# Notes: how the proton $1/T_1$ in PdH$_{0.7}$ responds to field, pathway and composition

**Setting.** I take a palladium contact film loaded to PdH$_x$ with $x=$ 0.7, and assume randomly oriented grains and one proton site per Pd, the sites forming a Bravais lattice. I keep the proton–proton dipolar part of the relaxation rate, averaged over grain orientation.

**Question.** What happens to $1/T_1$ if I change one thing:

1. the field is doubled;
2. the protons are confined to planes or chains;
3. $x$ is lowered to 0.6?

## What I need first

For like spins $1/T_1\propto J_1(\omega)+J_2(2\omega)$, where $J_1$ belongs to $\sin\theta\cos\theta\,e^{-i\phi}/r^3$ and $J_2$ to $\sin^2\theta\,e^{-2i\phi}/r^3$. The orientation averages of the squared angular factors are $2/15$ and $8/15$. Both correlation functions share the same time dependence after averaging, so

$$1/T_1=C\,[J(\omega)+4J(2\omega)],\qquad J(\omega)=2\int_0^\infty g(t)\cos\omega t\,dt,\quad g(0)=1.$$

I let the vector between two protons perform an independent random walk on the lattice, with symmetric jumps and zero amplitude at $r=0$. Then $g$ is a sum of decaying modes with weights $w_k\ge0$ and rates $\Gamma_k$, each contributing $2w_k\Gamma_k/(\Gamma_k^2+\omega^2)$ to $J$.

- **Slow hopping, $\omega\tau\gg1$.** The rates are bounded by a multiple of $1/\tau$, so $J\propto1/(\omega^2\tau)$ in every dimension $d$.
- **Fast hopping, $\omega\tau\ll1$.** For small $k$, $\Gamma_k\propto k^2$. If $w_k$ does not vanish as $k\to0$, the slow modes have density $\Gamma^{d/2-1}$ and $g$ decays as $t^{-d/2}$.

## Reasoning before calculating

**Field.** With slow hopping, doubling $\omega$ must quarter the rate. With fast hopping the rate also falls, but by an amount set by the long-time tail: weakly in 3D, where $\int g\,dt$ converges, and more strongly in 2D and 1D, where it diverges.

**Pathway.** With fast hopping, confinement should raise the rate, because pairs stay correlated longer.

**Composition.** I assume $C\propto x$ and site blocking, $\tau\propto1/(1-x)$. The slow limit then gives $1/T_1\propto x(1-x)$, which rises when $x$ is lowered to 0.6. The fast 3D limit gives $x/(1-x)$, which falls. The same change has opposite signs in the two regimes.

## Calculation

I adopt an assumed model correlation function with both lattice features, $g_d(t)=(1+t/\tau)^{-d/2}$, with the same $C$ and $\tau$ for each $d$. It is a mixture of exponentials, and with $u=\omega\tau$

$$J=\tau j_d(u),\qquad j_d(u)=\frac{2}{\Gamma(d/2)}\int_0^\infty\frac{\lambda^{d/2}e^{-\lambda}}{\lambda^2+u^2}\,d\lambda .$$

For $u\gg1$ this gives $j_d\to d/u^2$. For $u\ll1$:

$$j_3\simeq4-2\sqrt{2\pi u},\qquad j_2\simeq2\left[\ln(1/u)-\gamma_E\right],\qquad j_1\simeq\sqrt{2\pi/u}-4,$$

where $\gamma_E$ is Euler's constant. Writing $S_d=j_d(u)+4j_d(2u)$, so that $1/T_1=C\tau S_d$,

$$S_3\simeq20-2(1+4\sqrt2)\sqrt{2\pi u},$$
$$S_2\simeq10\ln(1/u)-10\gamma_E-8\ln2,$$
$$S_1\simeq(1+2\sqrt2)\sqrt{2\pi/u}-20 .$$

I set $\omega=$ 4 × 10⁸ s$^{-1}$ and assume $\tau=$ 2.5 × 10⁻¹² s for fast hopping and 10⁻⁷ s for slow hopping.

**Change 1, field doubled.** In the slow 3D case the full integral multiplies the rate by 0.251, against the predicted $1/4$. For fast hopping:

| Pathway | Factor from the limit formula | Factor from the full integral |
|---|---|---|
| 3D | 0.977 | 0.977 |
| 2D | 0.880 | 0.881 |
| 1D | 0.686 | 0.688 |

The signs and the order are as reasoned.

$S_d=1/(C\tau T_1)$, the scaled relaxation rate from the full integral, is plotted against $\omega\tau$ for the three pathways; with $C$ and $\tau$ held fixed, moving right means raising the field. Near the fast-hopping marker the 3D curve is almost flat and the 1D curve is the steepest and highest. Near the slow-hopping marker all three fall as $1/\omega^2$, and their order is reversed.

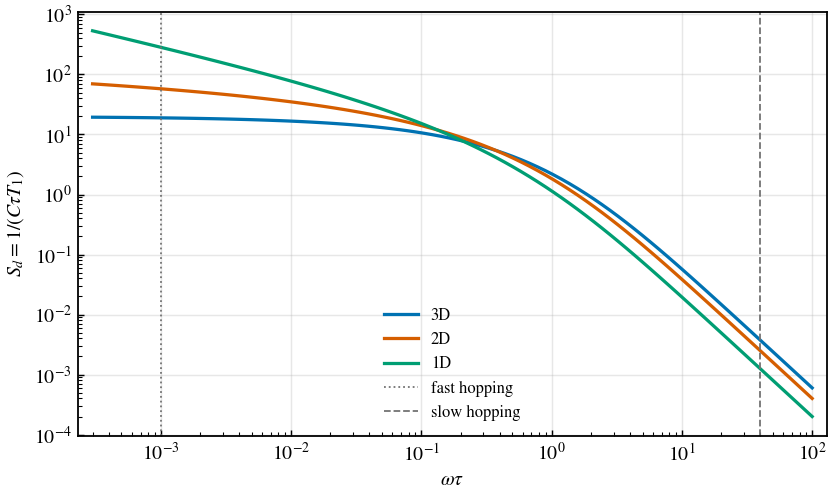

**Change 2, protons confined.** At the original field and fast hopping, planes multiply the 3D rate by 3.05 and chains by 15.0.

**Change 3, less hydrogen.** In 3D, going from $x=$ 0.7 to 0.6 multiplies the slow-hopping rate by 1.14 and the fast-hopping rate by 0.648. The limiting laws give 1.14 and 0.643.

## Between the limits

For a marker I use the single-exponential BPP model, $g=e^{-t/\tau}$:

$$\frac1{T_1}=\frac{2C}{\omega}\left[\frac{u}{1+u^2}+\frac{4u}{1+4u^2}\right].$$

Setting the derivative to zero at fixed $\omega$, with $y=u^2$, gives $5-y-20y^2-32y^3=0$. The left side falls steadily for $y>0$, so there is one maximum, at $\omega\tau=$ 0.616. Doubling the field therefore moves the BPP peak to half the $\tau$ and halves its height.

**Answer.** Doubling the field lowers the rate in each case calculated, fourfold in the slow limit and least for fast 3D hopping. Confinement raises the fast-hopping rate. Removing hydrogen raises the slow-hopping rate and lowers the fast-hopping one.